## Optical constants from a many-bounce carbon deflector

**Problem.** A carbon deflector turns light of wavelength $\lambda$ through a total angle $\Phi$ by $N$ equal grazing reflections in one plane. The electric field is perpendicular to that plane. Two flat carbon films, whose thicknesses differ by $\Delta t$, are also compared at normal incidence. The readings below are made for the exercise and rounded as data are.

| Quantity | Value |
|---|---|
| Wavelength $\lambda$ | 6.7 nm |
| Total turning angle $\Phi$ | 10° |
| Number of reflections $N$ | 200 |
| Deflector transmission $T$ | 0.884 ± 0.002 |
| Thickness difference $\Delta t$ | 200 nm |
| Intensity ratio $S$, thicker to thinner film | 0.687 ± 0.003 |

The errors are independent standard deviations; $\lambda$, $\Phi$ and $\Delta t$ are taken as error-free. Find $\delta>0$ and $\beta>0$ in $n=1-\delta+i\beta$ (time factor $e^{-i\omega t}$), and their errors.

**Model.** The mirrors are smooth, thick and in vacuum. To first order in $\delta$ and $\beta$, $n^2-1=q^2$ with

$$q=\sqrt{-2\delta+2i\beta},\qquad \operatorname{Re}q>0 .$$

At grazing angle $\theta$ the Fresnel amplitude is

$$r=\frac{\sin\theta-\sqrt{q^2+\sin^2\theta}}{\sin\theta+\sqrt{q^2+\sin^2\theta}} .$$

Setting $\sinh u=\sin\theta/q$ gives $r=-e^{-2u}$, hence $|r|^2=e^{-4\operatorname{Re}u}$. Each reflection turns the beam by $2\theta$, so $\theta=\Phi/(2N)$. As $N\to\infty$ at fixed $\Phi$, $Nu\to\Phi/(2q)$ and

$$T=|r|^{2N}\to e^{-2\Phi g},\qquad g=\operatorname{Re}\frac1q .$$

For the films, multiple internal reflections are neglected. The surface factors then cancel in the ratio, leaving $S=e^{-4\pi\beta\Delta t/\lambda}$.

**Inversion.** The readings give

$$g=-\frac{\ln T}{2\Phi},\qquad \beta=-\frac{\lambda\ln S}{4\pi\Delta t},$$

that is, $g=$ 0.353 and $\beta=$ 0.00100. Write $\tan\varphi=\beta/\delta$ with $0<\varphi<\pi/2$. Then $q^2=(2\beta/\sin\varphi)\,e^{i(\pi-\varphi)}$, and taking the real part of $1/q$ yields

$$\sin^2\frac{\varphi}{2}\,\sin\varphi=2\beta g^2 .$$

The left side increases from 0 to $1/2$ on this interval, so the root is unique. It is $\varphi=$ 0.100 rad, and $\delta=\beta\cot\varphi=$ 0.00997.

For $\beta\ll\delta$, the left side tends to $\varphi^3/4$, which gives

$$\delta\simeq\frac12\left(\frac{\beta}{g}\right)^{2/3},\qquad T\simeq\exp\left[-\frac{2\Phi\beta}{(2\delta)^{3/2}}\right].$$

This closed form returns $\delta\simeq$ 0.0100.

With the inferred constants, the Fresnel product for the stated $N$ differs from the limiting $T$ by less than one hundredth of $\sigma_T$, so using the limit is consistent with the data.

The inversion amounts to finding where two conditions on $\beta$ and $\delta$ cross. The curves show the $\delta$ required at each $\beta$ by the measured $T$ and by $T\pm\sigma_T$, in the limit $N\to\infty$ at $\Phi=$ 10°; the vertical lines mark $\beta$ from $S$ and $S\pm\sigma_S$, with $\lambda=$ 6.7 nm and $\Delta t=$ 200 nm. The lines for the measured values cross at the inferred constants, and along each curve a larger $\beta$ requires a larger $\delta$.

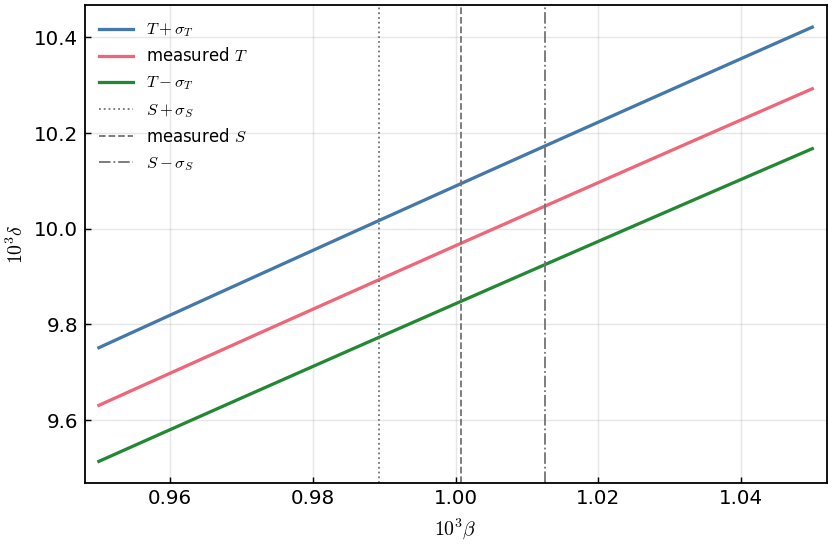

**Errors.** Differentiating the logarithm of the equation for $\varphi$, and then $\ln\delta=\ln\beta+\ln\cot\varphi$, gives

$$d\ln\delta=(1-M)\,d\ln\beta-2M\,d\ln g,\qquad M=\frac{1}{\cos\varphi\,(1+2\cos\varphi)} .$$

Since $d\ln g=dT/(T\ln T)$ and $d\ln\beta=dS/(S\ln S)$, independent errors combine to first order as

$$\left(\frac{\sigma_\delta}{\delta}\right)^2=\left[\frac{2M\sigma_T}{T\ln T}\right]^2+\left[\frac{(1-M)\sigma_S}{S\ln S}\right]^2,\qquad \frac{\sigma_\beta}{\beta}=\frac{\sigma_S}{S|\ln S|}.$$

Here $M=$ 0.336. The deflector reading contributes 1.2 % to the relative error of $\delta$, and the film reading contributes the smaller 0.77 %.

**Result.** For this made-up data set,

- $\delta=$ 0.00997 with standard deviation 1.5 × 10⁻⁴;
- $\beta=$ 0.00100 with standard deviation 1.2 × 10⁻⁵.

The two errors are correlated because $\beta$ enters the inference of $\delta$. Their correlation coefficient is $(1-M)(\sigma_\beta/\beta)/(\sigma_\delta/\delta)=$ 0.53.